Dear colleague,

In a phase-coherent wire with one open mode and weak random width fluctuations, the logarithm of the transmission $T$ falls, on average, linearly with the length of the rough section. The slope follows from the roughness of the width, and this letter derives it. Weak width fluctuations give
\begin{equation}
\langle \ln T\rangle=-\frac{L}{\ell},\qquad
\frac1\ell=\left(\frac{dE_1}{dW}\right)^2\frac{S_W(2k)}{(\hbar v)^2}.
\label{eq:result}
\end{equation}
Here $L$ is the length of the rough section, $E_1(W)$ the edge of the lowest subband at width $W$, $k>0$ the wave number and $v=\hbar k/m$ the group velocity. Angle brackets denote the average over many wires with the same roughness statistics.

\textbf{Premises and conventions}

1. The electrons are independent and phase coherent, and the band is parabolic with effective mass $m$. One mode is open, and its longitudinal motion obeys a one-dimensional Schr\"odinger equation in which the local subband edge acts as the potential. To first order in the width fluctuation $\delta W(x)$ this potential is
\begin{equation}
V(x)=\frac{dE_1}{dW}\,\delta W(x),
\end{equation}
with the derivative taken at the mean width $W$. Outside $0<x<L$ the wire is smooth and $V=0$.

2. The fluctuation is stationary with zero mean. Its correlation function and spectrum are
\begin{equation}
C_W(s)=\langle\delta W(x)\,\delta W(x-s)\rangle,\qquad
S_W(q)=\int_{-\infty}^{\infty}C_W(s)\,e^{-iqs}\,ds .
\end{equation}

3. The roughness has a finite range $D$: for every $x$, the values of $\delta W$ at positions up to $x-D$ are independent of its values from $x$ onwards.

4. The roughness is weak. I write
\begin{equation}
u(x)=\frac{V(x)}{\hbar v}=\varepsilon\,w(x),
\end{equation}
where $w$ is a fixed random process with finite $\langle|w|^3\rangle$, and let $\varepsilon\to0$ at fixed $k$ and $D$. The length grows as $L=\lambda/\varepsilon^2$ with $\lambda$ fixed, so that $L/\ell$ stays finite. I take $S_W(2k)>0$.

\textbf{Step 1: equations for the two wave amplitudes}

With $V=\hbar vu=\hbar^2ku/m$, the Schr\"odinger equation reads
\begin{equation}
\psi''+k^2\psi=2ku\,\psi .
\end{equation}
I split the wave into a right-moving and a left-moving part by the two conditions
\begin{equation}
\psi=a\,e^{ikx}+b\,e^{-ikx},\qquad
\psi'=ik\left(a\,e^{ikx}-b\,e^{-ikx}\right).
\end{equation}
Differentiating the first condition and comparing with the second gives $a'e^{ikx}+b'e^{-ikx}=0$. Differentiating the second and inserting the Schr\"odinger equation gives $ik(a'e^{ikx}-b'e^{-ikx})=2ku\psi$. These two linear equations have the solution
\begin{equation}
a'=-iu\left(a+b\,e^{-2ikx}\right),\qquad
b'=iu\left(b+a\,e^{2ikx}\right).
\label{eq:ab}
\end{equation}

Let the electron enter from the right. To the left of the rough section there is only the transmitted wave, which I normalise by $a(0)=0$, $b(0)=1$. At $x=L$ the incident amplitude is $b(L)$ and the reflected one is $a(L)$. Hence
\begin{equation}
T=\frac1{|b(L)|^2}.
\end{equation}
Equations (\ref{eq:ab}) give the same derivative for $|a|^2$ and $|b|^2$, namely $-2u\,\mathrm{Im}(ab^*e^{2ikx})$. Therefore $|b|^2-|a|^2=1$ at every $x$, which is current conservation, and the ratio $\rho=a/b$ satisfies $|\rho|<1$.

\textbf{Step 2: equations for the reflection ratio and for $\ln T$}

From $\rho'=a'/b-\rho\,b'/b$ and (\ref{eq:ab}),
\begin{equation}
\rho'=-iu\,F(x,\rho),\qquad
F(x,\rho)=e^{-2ikx}+2\rho+\rho^2e^{2ikx}.
\label{eq:rho}
\end{equation}
Now regard $T$ as a function of the position $x$ reached so far, $T(x)=1/|b(x)|^2$. Since $(\ln|b|^2)'=b'/b+(b'/b)^*$,
\begin{equation}
\frac{d\ln T}{dx}=2u(x)\,\mathrm{Im}\left[\rho(x)\,e^{2ikx}\right].
\label{eq:lnT}
\end{equation}
Both equations hold for any strength of $u$. The average of (\ref{eq:lnT}) requires the correlation between $u(x)$ and $\rho(x)$, and $\rho(x)$ depends on the roughness already passed.

\textbf{Step 3: the average to second order}

For $x>2D$ put $\rho_0=\rho(x-2D)$ and integrate (\ref{eq:rho}) from there:
\begin{equation}
\rho(x)=\rho_0-i\int_0^{2D}u(x-s)\,F\bigl(x-s,\rho(x-s)\bigr)\,ds .
\end{equation}
Inside the integral I replace $\rho(x-s)$ by $\rho_0$. The error is bounded as follows. Because $|\rho|<1$, we have $|F|\le4$, and a change $\Delta\rho$ of the argument alters $F$ by at most $4|\Delta\rho|$. By (\ref{eq:rho}), $\rho$ moves away from $\rho_0$ by at most $4\int|u|$. H\"older's inequality then bounds the resulting error in $\langle d\ln T/dx\rangle$ by $(4\varepsilon)^3D^2\langle|w|^3\rangle$. Over the length $\lambda/\varepsilon^2$ this adds up to a term of order $\varepsilon$, which vanishes in the limit.

The remaining averages follow from independence:

\begin{itemize}
\item $\langle u(x)\rho_0\rangle=0$, because $u(x)$ has zero mean and is independent of $\rho_0$.
\item For $D<s<2D$, $u(x)$ is independent of both $u(x-s)$ and $\rho_0$, so the contribution is zero.
\item For $0<s<D$, the pair $u(x)$, $u(x-s)$ is independent of $\rho_0$, so the average factorises and produces $C_u(s)=\langle u(x)u(x-s)\rangle$.
\end{itemize}

Inserting this in (\ref{eq:lnT}) and using $\mathrm{Im}(-iz)=-\mathrm{Re}\,z$ gives, up to the error just bounded,
\begin{equation}
\left\langle\frac{d\ln T}{dx}\right\rangle
=-2\int_0^{D}C_u(s)\,\mathrm{Re}\left[e^{2iks}
+2\langle\rho_0\rangle e^{2ikx}
+\langle\rho_0^2\rangle e^{4ikx-2iks}\right]ds .
\label{eq:three}
\end{equation}

\textbf{Step 4: the oscillating terms drop out}

The first term in the bracket does not depend on $x$. The other two oscillate with $x$, while their coefficients change slowly. To make this quantitative, let $g_p(x)=\langle\rho(x-2D)^p\rangle$ with $p=1$ or $p=2$. Then $|g_p|\le1$, and (\ref{eq:rho}) gives $|g_p'|\le4p\,\varepsilon\langle|w|\rangle$. Integration by parts yields
\begin{equation}
\left|\int_{2D}^{L}g_p(x)\,e^{2ipkx}\,dx\right|
\le\frac{1}{2pk}\left(2+4p\,\varepsilon\langle|w|\rangle L\right).
\end{equation}
In (\ref{eq:three}) these integrals are multiplied by factors of order $\varepsilon^2$. With $L=\lambda/\varepsilon^2$ their total contribution is of order $\varepsilon$ and vanishes in the limit. No assumption of a random reflection phase is needed: the rotation of $e^{2ikx}$ along the wire does the averaging.

The first stretch $0<x<2D$ was left out. By (\ref{eq:lnT}) it changes $\langle\ln T\rangle$ by at most $4D\varepsilon\langle|w|\rangle$, which also vanishes.

\textbf{Step 5: the result}

What survives is the first term of (\ref{eq:three}). As $C_u$ is even and vanishes beyond $D$,
\begin{equation}
\frac1\ell=2\int_0^{\infty}C_u(s)\cos(2ks)\,ds
=\int_{-\infty}^{\infty}C_u(s)\,e^{-2iks}\,ds .
\end{equation}
With $C_u=(dE_1/dW)^2\,C_W/(\hbar v)^2$ this is (\ref{eq:result}). The spectrum enters at $2k$, the wave number that turns $k$ into $-k$.

Two conventions matter when you compare with data. First, I call $\ell$ the localisation length, defined through the decay of $\ln T$. If you define it through the decay of the wave amplitude, $|\psi|\propto e^{-L/\xi}$, then $\xi=2\ell$, since $T$ is quadratic in the amplitude. Second, $\exp\langle\ln T\rangle=e^{-L/\ell}$ is the geometric mean of $T$ over the wires. By Jensen's inequality the arithmetic mean $\langle T\rangle$ is at least as large, so average the logarithms when you extract $\ell$.

\textbf{Hard side walls}

For hard walls a distance $W$ apart and a fixed height,
\begin{equation}
E_1=\frac{1}{2}\,\frac{\hbar^2\pi^2}{mW^2}+\mathrm{const},\qquad
\frac{dE_1}{dW}=-\frac{\hbar^2\pi^2}{mW^3}.
\end{equation}
Dividing by $\hbar v=\hbar^2k/m$ removes the mass, and (\ref{eq:result}) becomes
\begin{equation}
\ell=\frac{k^2W^6}{\pi^4\,S_W(2k)} .
\label{eq:hard}
\end{equation}
At fixed $k$ and fixed width spectrum the localisation length scales as the sixth power of the width.

For the roughness I take Gaussian white noise averaged over a sliding window of length $\Lambda$ and scaled to an rms width fluctuation $\Delta$. Two windows a distance $s$ apart share the fraction $1-|s|/\Lambda$ of their length, so
\begin{equation}
C_W(s)=\Delta^2\left(1-\frac{|s|}{\Lambda}\right)\quad(|s|<\Lambda),\qquad
S_W(2k)=\Delta^2\Lambda\left[\frac{\sin k\Lambda}{k\Lambda}\right]^2,
\label{eq:spec}
\end{equation}
and $C_W=0$ for $|s|\ge\Lambda$. This process meets premise 3 with $D=\Lambda$. Note that $\Delta$ refers to the width. If the two edges fluctuate independently, each with rms value $\delta$, then $\Delta^2=2\delta^2$.

For $k\Lambda\to0$ the spectrum tends to the constant $\Delta^2\Lambda$. Formula (\ref{eq:hard}) then gives $\ell\propto k^2$ and $k\ell\propto k^3$. Lowering the density therefore shortens $\ell$ and also lowers $k\ell$, away from the limit $k\ell\to\infty$ in which the formula was derived.

\textbf{Numerical illustration}

Consider a model of your InGaAs wire with hard walls, width $W=$ 7~nm and a fixed height no larger than $W$. I assume a parabolic band with one valley and twofold spin degeneracy, at zero temperature. The line density is $n=$ 0.1~nm$^{-1}$, which lies below the value $2\sqrt3/W=$ 0.495~nm$^{-1}$ at which the second width mode opens. The Fermi wave number is $k=\pi n/2=$ 0.157~nm$^{-1}$.

For the roughness I assume $\Delta=$ 0.1~nm and $\Lambda=$ 5~nm. Equation (\ref{eq:spec}) gives $S_W(2k)=$ 0.0405~nm$^3$, and (\ref{eq:hard}) gives
\begin{center}
$\ell=$ 735~nm.
\end{center}
Two of the dimensionless quantities that tend to zero in the weak-roughness limit are $u_{\mathrm{rms}}\Lambda=\pi^2\Delta\Lambda/(kW^3)=$ 0.0916 and $1/(k\ell)=$ 0.00866. For a coherent section of length $L=$ 1000~nm the formula gives $\langle\ln T\rangle=$ −1.36, that is, a geometric-mean transmission of 0.257. These values belong to the model with its assumed roughness.

The localisation length $\ell$ is plotted on a logarithmic scale against the line density $n$, at fixed $W=$ 7~nm, $\Delta=$ 0.1~nm and $\Lambda=$ 5~nm, once with the full spectrum (\ref{eq:spec}) and once with its small-$k\Lambda$ limit $\Delta^2\Lambda$. The two curves nearly coincide at the lowest densities shown, where $\ell$ is shortest. Towards higher density the full result rises increasingly above the $k^2$ law, because the roughness spectrum at $2k$ falls.

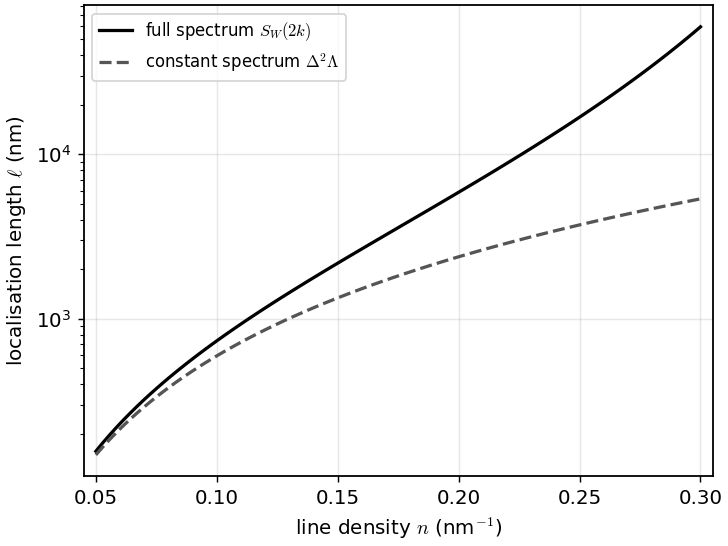

